# Thermal tunnelling from a periodic orbit in imaginary time: the Eckart barrier

A one-dimensional model of the exchange D + D₂ → D₂ + D in a deuterium process gas has a particle of mass $m$ that meets a barrier $V(x)$. At low temperature the rate comes from tunnelling at one dominant energy. An orbit in imaginary time fixes that energy, and for the Eckart barrier the whole calculation closes in elementary functions.

## 1. Premises and conventions

Let $\beta=1/(k_BT)$, and measure energy from the reactant asymptote, where $V=0$. The barrier is smooth, with a single maximum $V_0$.

**Premise 1: thermal reactants.** The reactants move freely in one dimension with a Boltzmann distribution. Their partition function per unit length is

$$Q_r=\int_{-\infty}^{\infty}\frac{dp}{2\pi\hbar}\,e^{-\beta p^2/2m}=\frac1\hbar\sqrt{\frac{m}{2\pi\beta}} .$$

The rate coefficient $k$ is the transmitted flux per unit reactant density, so in one dimension it has the unit of a velocity. With transmission probability $P(E)$,

$$kQ_r=\int_0^\infty\frac{dp}{2\pi\hbar}\,\frac pm\,P\,e^{-\beta p^2/2m}
=\frac1{2\pi\hbar}\int_0^\infty P(E)\,e^{-\beta E}\,dE ,$$

because $E=p^2/2m$ gives $dE=(p/m)\,dp$.

**Premise 2: semiclassical transmission.** For $0<E<V_0$ the model uses the leading WKB form

$$P(E)=e^{-W(E)/\hbar},\qquad W(E)=2\int_{x_1}^{x_2}\sqrt{2m\,[V(x)-E]}\,dx ,$$

where $x_1$ and $x_2$ are the turning points, $V(x_{1,2})=E$. The factor 2 makes $W$ the action of a full round trip under the barrier.

**Premise 3: low temperature.** The dominant energy lies below the barrier top. Section 4 turns this into a condition on $\beta$.

## 2. The orbit behind $W(E)$

Put $t=-i\tau$. Newton's equation becomes $m\,d^2x/d\tau^2=+V'(x)$, which is motion in the inverted potential $-V$. Multiplying by $dx/d\tau$ and integrating gives the conserved quantity

$$E=V(x)-\frac m2\left(\frac{dx}{d\tau}\right)^2 .$$

The particle therefore oscillates between $x_1$ and $x_2$ with speed $\sqrt{2(V-E)/m}$.

Now differentiate $W$. The turning points depend on $E$, but the integrand vanishes there, so they contribute nothing:

$$-W'(E)=2\int_{x_1}^{x_2}\frac{m\,dx}{\sqrt{2m(V-E)}}=2\int_{x_1}^{x_2}\frac{dx}{|dx/d\tau|}=\mathcal T(E).$$

Thus $-W'(E)$ is the period $\mathcal T(E)$ of the imaginary-time orbit.

## 3. Steepest descent

Below the barrier the integrand is $e^{-f(E)}$ with

$$f(E)=\beta E+\frac{W(E)}{\hbar}.$$

Its stationary point $E_s$ satisfies $f'(E_s)=0$, that is

$$\boxed{-W'(E_s)=\mathcal T(E_s)=\beta\hbar}$$

The temperature selects the orbit whose period is $\beta\hbar$. If $W''(E_s)>0$, the point is a minimum of $f$ and hence a maximum of the integrand. Expand to second order,

$$f(E)\approx f(E_s)+\frac{W''(E_s)}{2\hbar}(E-E_s)^2 ,$$

and extend the integration limits to $\pm\infty$. Since $\int_{-\infty}^{\infty}e^{-cq^2/2}dq=\sqrt{2\pi/c}$ for $c>0$,

$$\boxed{kQ_r\approx\frac1{2\pi\hbar}\sqrt{\frac{2\pi\hbar}{W''(E_s)}}\;\exp\!\left[-\beta E_s-\frac{W(E_s)}{\hbar}\right]}$$

The exponent is the action of the orbit. The imaginary-time action over one period is

$$S=\int_0^{\beta\hbar}\left[\frac m2\left(\frac{dx}{d\tau}\right)^2+V\right]d\tau
=\int_0^{\beta\hbar}\left[m\left(\frac{dx}{d\tau}\right)^2+E_s\right]d\tau
=W(E_s)+\beta\hbar E_s ,$$

where the second form uses the conserved quantity and the third uses $\int m(dx/d\tau)^2d\tau=\oint m(dx/d\tau)\,dx=W$. The exponential is therefore $e^{-S/\hbar}$.

## 4. The Eckart barrier

Take the symmetric barrier

$$V(x)=\frac{V_0}{\cosh^2(x/a)} .$$

**Orbit.** Let $q=\sinh(x/a)$, so that $dq/d\tau=\cosh(x/a)\,(dx/d\tau)/a$. With $\cosh^2(x/a)=1+q^2$, the conserved quantity gives

$$\left(\frac{dq}{d\tau}\right)^2=\frac{2}{ma^2}\left[V_0-E(1+q^2)\right]
=\Omega^2\left[\frac{V_0}{E}-1-q^2\right],\qquad \Omega=\frac1a\sqrt{\frac{2E}{m}} .$$

This is the energy equation of a harmonic oscillator, so

$$\sinh\frac{x(\tau)}a=\sqrt{\frac{V_0}{E}-1}\;\sin\Omega\tau,\qquad
\mathcal T(E)=\frac{2\pi}{\Omega}=\pi a\sqrt{\frac{2m}{E}} .$$

**Action.** At $E=V_0$ the turning points merge and $W=0$. Integrating $W'=-\mathcal T$ from there,

$$W(E)=\int_E^{V_0}\mathcal T(E')\,dE'=2\pi a\sqrt{2m}\left(\sqrt{V_0}-\sqrt E\right).$$

**Dominant energy.** Define $\beta_0$ through the period at the barrier top, $\mathcal T(V_0)=\beta_0\hbar$:

$$\beta_0=\frac{\pi a}{\hbar}\sqrt{\frac{2m}{V_0}},\qquad T_0=\frac1{k_B\beta_0} .$$

Then $\mathcal T(E)=\beta_0\hbar\sqrt{V_0/E}$, and $\mathcal T(E_s)=\beta\hbar$ gives

$$E_s=V_0\left(\frac{\beta_0}{\beta}\right)^2 .$$

Premise 3, $E_s<V_0$, now reads $\beta>\beta_0$, or $T<T_0$. The period decreases steadily with energy, so there is one solution.

**Exponent.** Since $2\pi a\sqrt{2mV_0}/\hbar=2\beta_0V_0$,

$$\beta E_s+\frac{W(E_s)}\hbar=\frac{\beta_0^2V_0}{\beta}+2\beta_0V_0\left(1-\frac{\beta_0}\beta\right)
=\beta_0V_0\left(2-\frac{\beta_0}{\beta}\right).$$

**Prefactor.** Differentiating $W'=-\beta_0\hbar\sqrt{V_0}\,E^{-1/2}$ once more,

$$W''(E_s)=\frac{\beta_0\hbar\sqrt{V_0}}{2E_s^{3/2}}=\frac{\hbar\beta^3}{2V_0\beta_0^2}>0 ,$$

so $E_s$ is indeed a minimum of $f$. Substitution into the general formula yields

$$\boxed{kQ_r\approx\frac{\beta_0}{\hbar}\sqrt{\frac{V_0}{\pi\beta^3}}\;\exp\!\left[-\beta_0V_0\left(2-\frac{\beta_0}{\beta}\right)\right]}$$

## 5. Two quantities for reading a rate plot

**Tunnelling factor.** A classical particle has $P=0$ below the top and $P=1$ above it, so $k_{cl}Q_r=e^{-\beta V_0}/(2\pi\hbar\beta)$. With $s=\beta_0/\beta$ and $\lambda=\beta V_0$, the ratio is

$$\kappa=\frac{k}{k_{cl}}=2s\sqrt{\pi\lambda}\;e^{\lambda(1-s)^2} .$$

**Arrhenius slope.** In $k$, the factor $\beta^{-3/2}$ from the boxed result is divided by $Q_r\propto\beta^{-1/2}$. Therefore

$$-\frac{d\ln k}{d\beta}=E_s+\frac1\beta .$$

The slope follows the dominant tunnelling energy plus $k_BT$.

## 6. Error of the Gaussian step

For this barrier the integral of Premise 2 can be done in closed form. Put $E=V_0u^2$ and complete the square:

$$f=\lambda u^2+2\lambda s(1-u)=\lambda s(2-s)+\lambda(u-s)^2,\qquad dE=2V_0u\,du .$$

Integrate over $0<u<1$, writing $u=s+(u-s)$, and divide by the steepest-descent value $2V_0s\sqrt{\pi/\lambda}\;e^{-\lambda s(2-s)}$. The ratio is

$$\rho=\frac12\left[\operatorname{erf}\!\big(\sqrt\lambda(1-s)\big)+\operatorname{erf}\!\big(\sqrt\lambda\,s\big)\right]
+\frac{e^{-\lambda s^2}-e^{-\lambda(1-s)^2}}{2s\sqrt{\pi\lambda}} .$$

When $\sqrt\lambda(1-s)$ and $\sqrt\lambda\,s$ are both large, $\rho\to1$. Energies above the barrier have $P\le1$, so they add at most $1/\kappa$ to this ratio.

## 7. Numerical illustration: D + D₂

The model has one coordinate, without rotation, other vibrations or nuclear-spin statistics. Its mass at all $x$ is the reduced mass of D against D₂, with D₂ counted as two D atoms:

$$m=\frac{m_D\,(2m_D)}{3m_D}=\frac23m_D .$$

With $m_D=$ 2.014 amu this is 1.34 amu. The assumed barrier has height $V_0=$ 0.4 eV and length parameter $a=$ 0.4 Å. The gas temperature is 150 K.

**Step 1: check the regime.** The formula for $\beta_0$ gives $T_0=$ 230 K. The gas is colder than this, so the periodic orbit exists, with $s=$ 0.651 and $\lambda=$ 30.9.

**Step 2: find the orbit.** Its period is $\beta\hbar=$ 50.9 fs, and its energy is $E_s=$ 0.169 eV. The exponent has magnitude $S/\hbar=$ 27.2, smaller than the classical $\beta V_0$.

**Step 3: evaluate the rate.**

| Quantity | Value |
|---|---|
| $kQ_r$ | 63.3 s⁻¹ |
| $Q_r$ | 8.13 nm⁻¹ |
| $k$ (one-dimensional) | 7.79 nm/s |
| $\kappa=k/k_{cl}$ | 557 |
| $-d\ln k/d\beta$ | 0.182 eV |

**Step 4: check the Gaussian step.** Here $\rho=$ 0.9952, and energies above the barrier add at most 0.0018. Steepest descent thus reproduces the energy integral of this model to better than one per cent. The model's Arrhenius slope is less than half of the barrier height $V_0$: reading the slope as the barrier height would underestimate the barrier by more than a factor of two.

The tunnelling curve flattens as the gas gets colder, while the classical one stays almost straight, so the gap between them widens. Plotted are the steepest-descent $k$ and the classical $k_{cl}$ against $\beta$, with $V_0=$ 0.4 eV, $a=$ 0.4 Å and $m=$ 1.34 amu held fixed. The vertical line marks the gas temperature of 150 K.

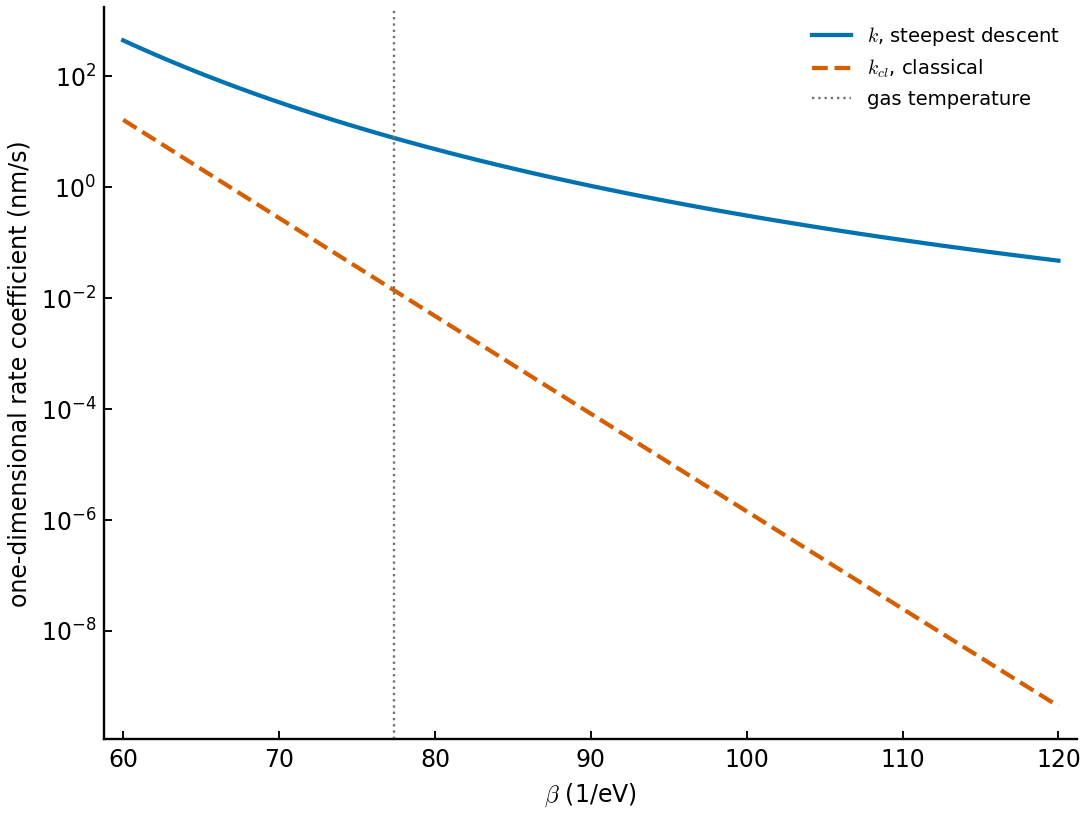

